# Slow-wave velocity of a metal-insulator-semiconductor line

**Result.** A wide parallel-plate line contains oxide of thickness $d_{ox}$ and relative permittivity $\varepsilon_{ox}$ on silicon of thickness $d_s$. If the silicon screens the transverse electric field but not the magnetic field, the phase velocity is

$$v=\frac{c}{\sqrt{\varepsilon_{ox}\,(1+d_s/d_{ox})}} .$$

For $d_s>0$ this is below the velocity $c/\sqrt{\varepsilon_{ox}}$ in oxide alone. It is also below $c/\sqrt{\varepsilon_s}$, the velocity in lossless silicon of relative permittivity $\varepsilon_s$, if $d_s>d_{ox}(\varepsilon_s/\varepsilon_{ox}-1)$.

## One-mode model

**Premises.** The plates are perfect conductors of width $w\gg d=d_{ox}+d_s$, and fringing is dropped. All layers are nonmagnetic. The magnetic field is uniform over the height $d$, and the transverse electric field is confined to the oxide. Losses and the energy of longitudinal electric fields are dropped.

A section of length $\ell$, open at both ends, carries one standing wave with $k=\pi/\ell$. Its single coordinate is a charge $q(t)$. The top-plate current along $+z$ and the charge per length are

$$I=\dot q\,\sin kz,\qquad \lambda=-kq\cos kz ,$$

which satisfy $\partial_t\lambda=-\partial_z I$.

With $H=I/w$ and $E_{ox}=\lambda/(w\varepsilon_0\varepsilon_{ox})$ in magnitude, integration over the volume gives

$$U_m=\frac{\mu_0 d\,\ell}{4w}\,\dot q^2,\qquad U_e=\frac{d_{ox}\,\ell k^2}{4w\varepsilon_0\varepsilon_{ox}}\,q^2 .$$

Conservation of $U_m+U_e$ gives $\ddot q=-\omega^2q$ with

$$\omega^2=\frac{k^2d_{ox}}{\mu_0\varepsilon_0\varepsilon_{ox}\,d}=\frac{c^2k^2}{\varepsilon_{ox}(1+d_s/d_{ox})} .$$

Hence $\omega/k=v$.

## Comparison with the general line

For any waveform, let $V=\lambda/C'$ be the voltage of the top plate relative to the bottom plate, with $C'=\varepsilon_0\varepsilon_{ox}w/d_{ox}$. Faraday's law over the full height gives $\partial_zV=-L'\partial_tI$ with $L'=\mu_0d/w$. Together with charge conservation,

$$\partial_z^2V=L'C'\,\partial_t^2V,\qquad \frac{1}{\sqrt{L'C'}}=v .$$

The single mode therefore has the velocity of the general line, independent of $k$ and $w$.

## Numbers

Take $d_{ox}=$ 5 µm, $d_s=$ 20 µm, a frequency of 2 GHz and an assumed $\varepsilon_{ox}=$ 3.9. For silicon, $\varepsilon_s=$ 11.7 (compiled value, Ioffe Institute, 300 K).

| Medium | Velocity (m/s) |
|---|---|
| Oxide alone | 1.52 × 10⁸ |
| Lossless silicon alone | 8.76 × 10⁷ |
| Slow-wave line | 6.79 × 10⁷ |

The one-mode section resonates at this frequency for $\ell=v/(2f)=$ 17.0 mm. The silicon thickness exceeds the threshold of 10 µm, so the line is slower than both materials.

The slow-wave velocity falls from the oxide value as the silicon gets thicker, and it drops below the velocity in lossless silicon at $d_s=$ 10 µm. The plot shows $v$ against $d_s$ with $d_{ox}=$ 5 µm and $\varepsilon_{ox}=$ 3.9 held fixed, under the screening premises of the model; the horizontal lines mark the velocities in the two materials alone.

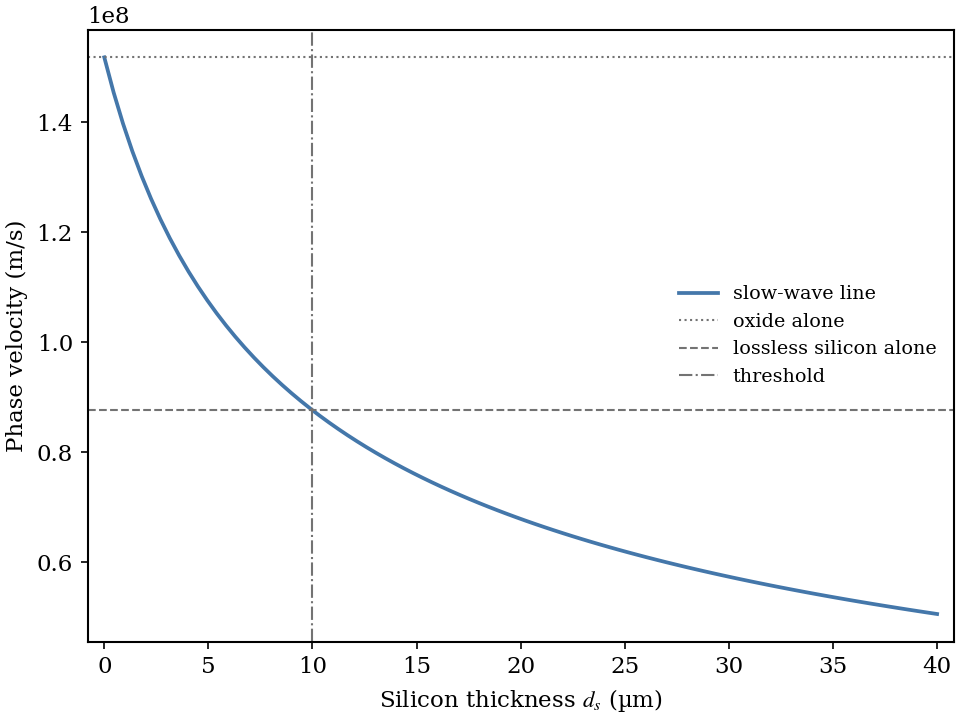

**Check of the screening premises.** Assume a silicon conductivity $\sigma=$ 100 S/m. With time factor $e^{i\omega t}$, the silicon has the complex permittivity $\varepsilon_c=\varepsilon_s-i\sigma/(\omega\varepsilon_0)$. Continuity of $\varepsilon E$ normal to the interface gives the ratio of silicon to oxide voltage:

$$\left|\frac{V_s}{V_{ox}}\right|=\frac{d_s\,\varepsilon_{ox}}{d_{ox}\,|\varepsilon_c|}= \text{0.0174} .$$

With the transverse field in silicon set to zero, Faraday's law gives $|E_z|=\omega\mu_0Hy$ at height $y$ above the bottom plate. To first order, the resulting longitudinal current changes $H$ across the silicon by the fraction

$$\eta=\tfrac12|\varepsilon_c|\left(\frac{\omega d_s}{c}\right)^2= \text{3.16 × 10⁻⁴} .$$

Both ratios are far below 1, so this model silicon screens the transverse electric field and passes the magnetic field.